# Choosing a cell geometry for a wide permittivity sweep

**Need.** A capacitive sensor is half sensing medium (relative permittivity $k_1$) and half fixed dielectric ($k_2=10$). In use, $k_1$ sweeps from 1 to 100. Everywhere in that sweep, a 1% change in $k_1$ must change the capacitance $C$ by at least 0.3%. Choose among the three arrangements in panel (a), treated as ideal linear capacitors with no flux through their sides.

**Step 1: what the drawings share.** Exchange the two materials in any of the three cells. The result is the original cell, reflected, so $C$ is unchanged. Multiplying both permittivities by a common factor multiplies $C$ by that factor. Together these rules connect the ends of the sweep:

$$C(100,10)=10\,C(10,1)=10\,C(1,10).$$

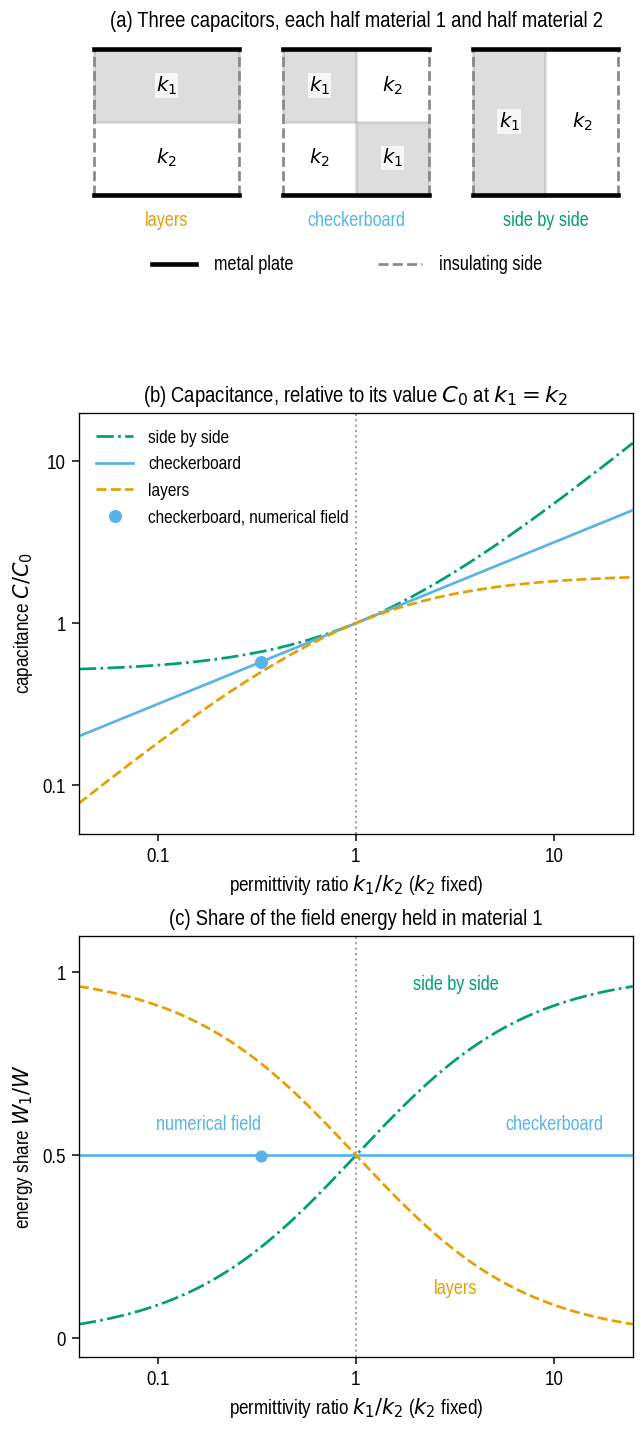

**Step 2: total response.** In panel (b), read each curve at $k_1/k_2=0.1$ and at 10. The heights differ widely between arrangements, but each curve climbs by the same factor, as Step 1 requires. Total swing therefore cannot decide the choice. It does fix the mean logarithmic slope: one decade in $C$ over two decades in $k_1$, or 1/2. What remains to choose is how that slope is distributed.

**Step 3: local response.** Panel (c) gives the distribution directly, because

$$\frac{\partial\ln C}{\partial\ln k_1}=\frac{W_1}{W},$$

where $W_1$ is the field energy in the sensing medium and $W$ the total. The field does rearrange when $k_1$ changes, but at fixed voltage this leaves the total energy unchanged to first order. Only the energy already in material 1 counts.

Lay a horizontal line at 0.3 across panel (c). Within the sweep, the teal curve drops below it on one side and the orange curve on the other. Each of these cells has a stretch where it is nearly blind: side by side when the medium's permittivity is low, layers when it is high. The blue line never meets the limit.

**Choice: the checkerboard.** A 1% change in $k_1$ gives a 0.5% change in $C$ throughout, 0.2 percentage points above the requirement. The numerical field solution at $k_1/k_2=1/3$ falls on the line.

No other arrangement with the exchange symmetry of Step 1 can have a better worst case over this sweep. Its mean slope is also 1/2, and a minimum cannot exceed the mean.

**What the margin buys.** In a real cell, some field leaks into surroundings of fixed permittivity. If these hold a share $s$ of the energy and the two materials still divide the rest equally, the sensitivity becomes $(1-s)/2$. The requirement then survives up to $s=0.4$.

**When to choose again.** If the sweep stayed entirely to the right of the dotted line, side by side would be more sensitive at every point. Entirely to the left, layers would be.